\section{Two-photon exchange in the Rosenbluth cross section}

The reduced unpolarised elastic cross section of electrons on protons is, in one-photon exchange, linear in the polarisation parameter $\varepsilon$ at fixed momentum transfer. Its intercept gives $G_M^2$ and its slope gives $G_E^2/\tau$. Two-photon exchange adds a third amplitude and changes both intercept and slope. This page derives the change to first order in $\alpha$, its sign for positrons, and the resulting bias in $G_E$.

\subsection{Premises and conventions}

We use $\hbar=c=1$, the metric $(+,-,-,-)$, $e>0$, and proton spinors with $\bar u u=2M$. The reaction is $e(k)+p(p)\to e(k')+p(p')$, with
\begin{equation}
q=k-k'=p'-p,\quad Q^2=-q^2,\quad \tau=\frac{Q^2}{4M^2},\quad K=\frac{k+k'}2,\quad P=\frac{p+p'}2 .
\end{equation}
The premises are:
\begin{enumerate}
\item Electromagnetic and strong interactions conserve parity, time reversal and charge conjugation. Weak interactions are left out.
\item The electron mass is set to zero in the spin structure and kinematics. Vector couplings then conserve the electron helicity.
\item Beam and target are unpolarised, and no final spin is observed.
\item Two-photon exchange is kept to first order in $\alpha$ relative to one-photon exchange.
\item Charge-even radiative corrections and the soft charge-odd factor defined below have been divided out of the cross sections.
\end{enumerate}

Since $q\cdot P=0$, the crossing-odd variable is
\begin{equation}
\nu=\frac{s-u}{4}=\frac{2k\cdot p+2k\cdot p'}{4}=k\cdot P=K\cdot P ,
\end{equation}
where $s=(k+p)^2$ and $u=(k-p')^2$.

For one photon, the proton vertex is $F_1\gamma^\mu+i\sigma^{\mu\nu}q_\nu F_2/(2M)$. The Gordon identity turns it into $G_M\gamma^\mu-F_2P^\mu/M$, with $G_M=F_1+F_2$ and $G_E=F_1-\tau F_2=G_M-(1+\tau)F_2$. Hermiticity of the current and time reversal make these form factors real at $Q^2>0$.

\subsection{Why there are three amplitudes}

Work in the Breit frame, with $\mathbf q=Q\hat z$ and the scattering in the $xz$ plane:
\begin{equation}
P=(E_B,0,0,0),\quad E_B=M\sqrt{1+\tau},\quad K=(K_0,K_x,0,0),\quad K_0^2=K_x^2+\frac{Q^2}{4}.
\end{equation}
The last relation is $K^2=Q^2/4$, which follows from $k^2=k'^2=0$. Take $K_x\neq0$, which leaves out exactly backward scattering in this frame.

For a fixed electron helicity the amplitude is a $2\times2$ matrix $\mathcal M$ in proton spin space, with four coefficients:
\begin{equation}
\mathcal M=a+b_x\sigma_x+b_y\sigma_y+b_z\sigma_z .
\end{equation}
Reflection in the scattering plane relates the other helicity to this one, so it brings no new functions.

Time reversal exchanges initial and final states and reverses the momenta. A rotation by $\pi$ about $z$ then restores the original momenta: the initial electron momentum $k$ is mapped to $k'$, and the initial proton momentum to $p'$, each now taken as a final momentum. Up to a phase $\eta$ from the electron states, the combined symmetry requires
\begin{equation}
\mathcal M=\eta\,\sigma_z\sigma_y\mathcal M^{T}\sigma_y\sigma_z
=\eta\,(a+b_x\sigma_x+b_y\sigma_y-b_z\sigma_z).
\end{equation}
The one-photon amplitude obeys this relation and has $a\neq0$ for $G_E\ne0$, as the currents below show. Hence $\eta=1$ and $b_z=0$. Three complex functions remain.

A covariant form with three functions is
\begin{equation}
T=\frac{e^2}{Q^2}\,\bar u(k')\gamma_\mu u(k)\;\bar u(p')\left[\tilde G_M\gamma^\mu-\tilde F_2\frac{P^\mu}{M}+F_3\frac{\gamma\cdot K\,P^\mu}{M^2}\right]u(p).
\label{eq:T}
\end{equation}
We define $\tilde G_E=\tilde G_M-(1+\tau)\tilde F_2$. To show that this form is complete, we evaluate its currents.

\subsection{Proton current in the Breit frame}

The proton momenta are $\mp\mathbf q/2$. With two-component spinors $\chi,\chi'$ the bilinears are
\begin{equation}
\bar u'u=2E_B\,\chi'^\dagger\chi,\qquad
\bar u'\gamma^0u=2M\,\chi'^\dagger\chi,\qquad
\bar u'\boldsymbol\gamma u=i\,\chi'^\dagger(\boldsymbol\sigma\times\mathbf q)\chi .
\end{equation}
For example, $\bar u'\gamma^0u$ has the factor $(E_B+M)-(E_B-M)=2M$, because the two momenta are opposite.

The vector $P^\mu$ has a time component alone. So $\tilde F_2$ and $F_3$ enter $J^0$ and leave the spatial current untouched. In spin space,
\begin{equation}
J^0=A-iB\sigma_y,\qquad J^x=iQ\tilde G_M\sigma_y,\qquad J^y=-iQ\tilde G_M\sigma_x,\qquad J^z=0,
\label{eq:J}
\end{equation}
\begin{equation}
A=2M\left(\tilde G_E+\frac{\nu F_3}{M^2}\right),\qquad
B=\frac{E_BQK_x}{M^2}F_3 .
\end{equation}
The $F_2$ part of $A$ uses $2E_B^2/M=2M(1+\tau)$. The $F_3$ part uses $\gamma\cdot K=K_0\gamma^0-K_x\gamma^x$ and $\nu=E_BK_0$.

Let $\ell^\mu=\bar u(k')\gamma^\mu u(k)$. The contraction is
\begin{equation}
\ell_\mu J^\mu=\ell^0A+iQ\tilde G_M\ell^y\sigma_x-i\left(\ell^0B+Q\tilde G_M\ell^x\right)\sigma_y .
\end{equation}
The coefficient of $\sigma_x$ fixes $\tilde G_M$, that of $\sigma_y$ then fixes $F_3$, and that of the unit matrix then fixes $\tilde F_2$. This works because $\ell^0$ and $\ell^y$ are nonzero, as the electron tensor below shows. Equation \eqref{eq:T} therefore represents every amplitude allowed by the premises. Its structures conserve parity, so the same functions serve both electron helicities.

\subsection{Electron tensor and the squared amplitude}

Averaging over initial and summing over final electron spins gives
\begin{equation}
L^{\mu\nu}=\tfrac12\mathrm{Tr}\left[\gamma\cdot k'\,\gamma^\mu\,\gamma\cdot k\,\gamma^\nu\right]
=(k+k')^\mu(k+k')^\nu-q^\mu q^\nu-Q^2g^{\mu\nu}.
\end{equation}
This follows from $k=K+q/2$, $k'=K-q/2$ and $k\cdot k'=Q^2/2$. The required components are
\begin{equation}
L^{00}=4K_x^2,\quad L^{0x}=4K_0K_x,\quad L^{xx}=4K_0^2,\quad L^{yy}=Q^2 .
\end{equation}
The two helicities contribute equally to $L^{00}$ and $L^{yy}$ by parity, so $|\ell^0|^2=4K_x^2$ and $|\ell^y|^2=Q^2$ for each. Both are nonzero.

Now take half the trace over proton spins, which averages over the initial spin and sums over the final one. Lowering a spatial index changes the sign of the $0x$ term, and \eqref{eq:J} gives
\begin{equation}
\Sigma=4K_x^2\left(|A|^2+|B|^2\right)
+8K_0K_xQ\,\mathrm{Re}(B\tilde G_M^*)
+Q^2|\tilde G_M|^2(4K_0^2+Q^2).
\end{equation}
Define
\begin{equation}
\varepsilon=\frac{4K_x^2}{4K_0^2+Q^2}
=\frac{\nu^2-M^4\tau(1+\tau)}{\nu^2+M^4\tau(1+\tau)},
\label{eq:eps}
\end{equation}
where $K_0^2=\nu^2/[M^2(1+\tau)]$ was used. The reduced cross section is $\sigma_R=\varepsilon\Sigma/(16M^2K_x^2\tau)$. It differs from the differential cross section by a kinematic factor that is the same for electrons and positrons. Inserting $A$, $B$ and $Q^2=4M^2\tau$ yields
\begin{equation}
\sigma_R=|\tilde G_M|^2+\frac{\varepsilon}{\tau}\left|\tilde G_E+\frac{\nu F_3}{M^2}\right|^2
+2\varepsilon\,\mathrm{Re}\frac{\nu F_3\tilde G_M^*}{M^2}
+\frac{\varepsilon|B|^2}{4M^2\tau}.
\label{eq:full}
\end{equation}

\subsection{First order in two-photon exchange}

Write $\tilde G_M=G_M+\delta G_M$ and $\tilde G_E=G_E+\delta G_E$. One-photon exchange has no $F_3$, so $\delta G_M$, $\delta G_E$ and $F_3$ are all of relative order $\alpha$. The $|B|^2$ term is quadratic in $F_3$ and drops out at first order. The remaining terms give
\begin{equation}
\begin{aligned}
\sigma_R={}&G_M^2+\frac{\varepsilon}{\tau}G_E^2
+2G_M\,\mathrm{Re}\left(\delta G_M+\varepsilon\frac{\nu F_3}{M^2}\right)\\
&+2\frac{\varepsilon}{\tau}G_E\,\mathrm{Re}\left(\delta G_E+\frac{\nu F_3}{M^2}\right).
\end{aligned}
\label{eq:main}
\end{equation}
This is the cross section for electrons. The imaginary parts do not contribute, because the one-photon form factors are real.

Let $\sigma_1=G_M^2+\varepsilon G_E^2/\tau$ and write $\sigma_R(e^-)=\sigma_1(1+\delta_{2\gamma})$. With $r=G_E/G_M$ and
\begin{equation}
y_M=\frac{\mathrm{Re}\,\delta G_M}{G_M},\qquad
y_E=\frac{\mathrm{Re}\,\delta G_E}{G_E},\qquad
y_3=\frac{\nu\,\mathrm{Re}F_3}{M^2G_M},
\end{equation}
the relative correction is
\begin{equation}
\delta_{2\gamma}=\frac{2\left[y_M+\varepsilon y_3+(\varepsilon/\tau)\,r\,(r\,y_E+y_3)\right]}{1+\varepsilon r^2/\tau}.
\label{eq:delta}
\end{equation}

\subsection{The soft part}

The box diagrams depend on a photon mass $\lambda$ used as regulator. By the soft-photon theorem, the part that is singular as $\lambda\to0$ is a number $b_\lambda$ times the one-photon amplitude. Interference between real soft photons emitted by the electron and by the proton gives a further charge-odd factor $\rho_\lambda$, for unobserved photons below a fixed energy. The Bloch--Nordsieck theorem makes
\begin{equation}
\chi_{\rm soft}=2\,\mathrm{Re}\,b_\lambda+\rho_\lambda
\end{equation}
finite as $\lambda\to0$. Here the electron mass is kept nonzero.

Our convention is to subtract $b_\lambda$ times the one-photon amplitude from the two-photon amplitude. Correspondingly, the electron cross section is divided by $1+\chi_{\rm soft}$ and the positron cross section by $1-\chi_{\rm soft}$. The functions in \eqref{eq:main} are the hard remainders.

The finite part of $b_\lambda$ is a choice. Moving a finite number $\kappa$ from $b_\lambda$ to the remainder changes $\delta G_M$ by $\kappa G_M$ and $\delta G_E$ by $\kappa G_E$, and leaves $F_3$ unchanged. By \eqref{eq:main}, $\delta_{2\gamma}$ then changes by $2\,\mathrm{Re}\,\kappa$. A quoted $\delta_{2\gamma}$ therefore has to come with its soft-photon convention.

\subsection{Electrons against positrons}

Charge conjugation reverses the electromagnetic current, $j^\mu\to-j^\mu$. A lepton line with $n$ photon vertices thus acquires $(-1)^n$ when the electron is replaced by a positron with the same momenta and helicities. One-photon exchange changes sign, and two-photon exchange does not. Their interference is odd in the lepton charge:
\begin{equation}
\sigma_R(e^\pm)=\sigma_1\left(1\mp\delta_{2\gamma}\right).
\end{equation}
At the same beam energy and angle,
\begin{equation}
R_\pm=\frac{\sigma(e^+)}{\sigma(e^-)}=\frac{1-\delta_{2\gamma}}{1+\delta_{2\gamma}}
=1-2\delta_{2\gamma}+O(\alpha^2).
\label{eq:ratio}
\end{equation}
A ratio above one means that two-photon exchange lowers the electron cross section. The mean of the two cross sections is $\sigma_1$ to this order.

\subsection{Bias of a Rosenbluth separation}

Suppose that $y_M$, $y_E$ and $y_3$ are independent of $\varepsilon$ at fixed $Q^2$. Equation \eqref{eq:main} is then still a straight line in $\varepsilon$, so linearity of the data does not exclude two-photon exchange. The electron line has the slope
\begin{equation}
\frac{d\sigma_R}{d\varepsilon}=\frac{G_E^2}{\tau}+b\,G_M^2,\qquad
b=2y_3\left(1+\frac r\tau\right)+\frac{2r^2y_E}{\tau}.
\end{equation}
An analysis that assumes one-photon exchange identifies the whole slope with $G_{E,\rm fit}^2/\tau$. It obtains
\begin{equation}
\frac{G_{E,\rm fit}^2}{G_E^2}=1+\frac{b\,\tau}{r^2}.
\label{eq:bias}
\end{equation}
At fixed $b$ and $r$ the bias grows in proportion to $\tau$. The electric term in the slope carries $1/\tau$, whereas the term $bG_M^2$ has no such suppression.

\subsection{Illustration: beams of 2 GeV on hydrogen}

Electrons and positrons of energy $E=2$ GeV scatter through $\theta=90$ degrees from protons at rest. The proton mass is $M=0.9383$ GeV. Elasticity, $(p+k-k')^2=M^2$, gives $2M(E-E')=4EE'\sin^2(\theta/2)$. Hence
\begin{equation}
E'=\frac{E}{1+(2E/M)\sin^2(\theta/2)},\qquad Q^2=2M(E-E'),\qquad \frac{\nu}{M^2}=\frac EM-\tau .
\end{equation}
The last relation follows from $\nu=k\cdot P=ME-Q^2/4$. The values are $E'=0.639$ GeV, $Q^2=2.55$ GeV$^2$, $\tau=0.725$ and $\nu/M^2=1.41$. Equation \eqref{eq:eps} then gives $\varepsilon=0.225$.

For the hadronic input we take a model proton with the assumed ratio $r=0.36$ and the assumed hard amplitudes
\begin{equation}
y_M=-0.01,\qquad y_E=-0.005,\qquad y_3=0.006.
\end{equation}
Equation \eqref{eq:delta} gives $\delta_{2\gamma}=-0.0157$, that is, a reduction of the electron cross section by 1.57 percent. The first-order ratio is
\begin{equation}
R_\pm=1-2\delta_{2\gamma}=1.0315.
\end{equation}
The positron cross section is the larger one.

For the separation at this $Q^2$, assume further that the three amplitudes keep these values as $\varepsilon$ varies. The two-photon slope is then $b=0.0162$, or 1.62 percent of $G_M^2$ per unit of $\varepsilon$. By \eqref{eq:bias} it raises the extracted $G_E^2$ by 9.05 percent. With $r$ and $b$ held at these values, the bias exceeds $G_E^2$ itself once $\tau>r^2/b=8.02$. These results belong to the model amplitudes, and the measured ratio $R_\pm$ tests the combination $\delta_{2\gamma}$ at one $\varepsilon$, not the three amplitudes separately.

The electron line starts below the one-photon line and rises more steeply, whereas the positron line starts above it and rises less steeply. The lines show $\sigma_R/G_M^2$ against $\varepsilon$ at fixed $Q^2=2.55$ GeV$^2$, with $r=0.36$ and the model values of $y_M$, $y_E$ and $y_3$ held constant. All three are straight, and the gap between electrons and positrons narrows towards $\varepsilon=1$.

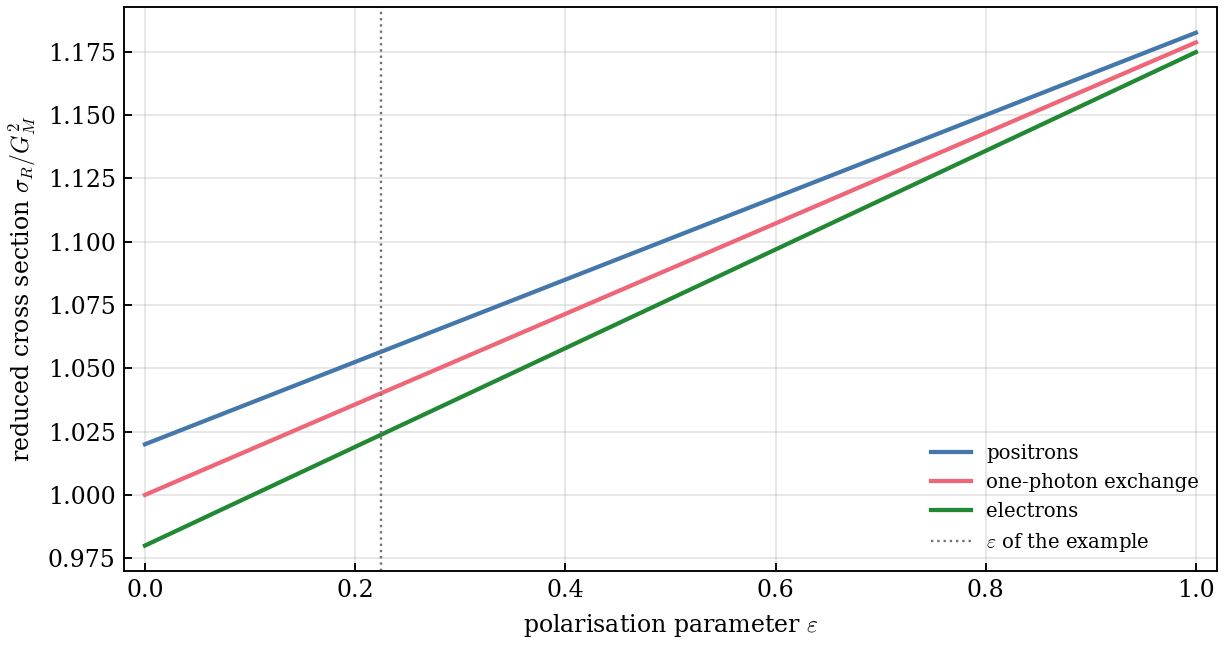

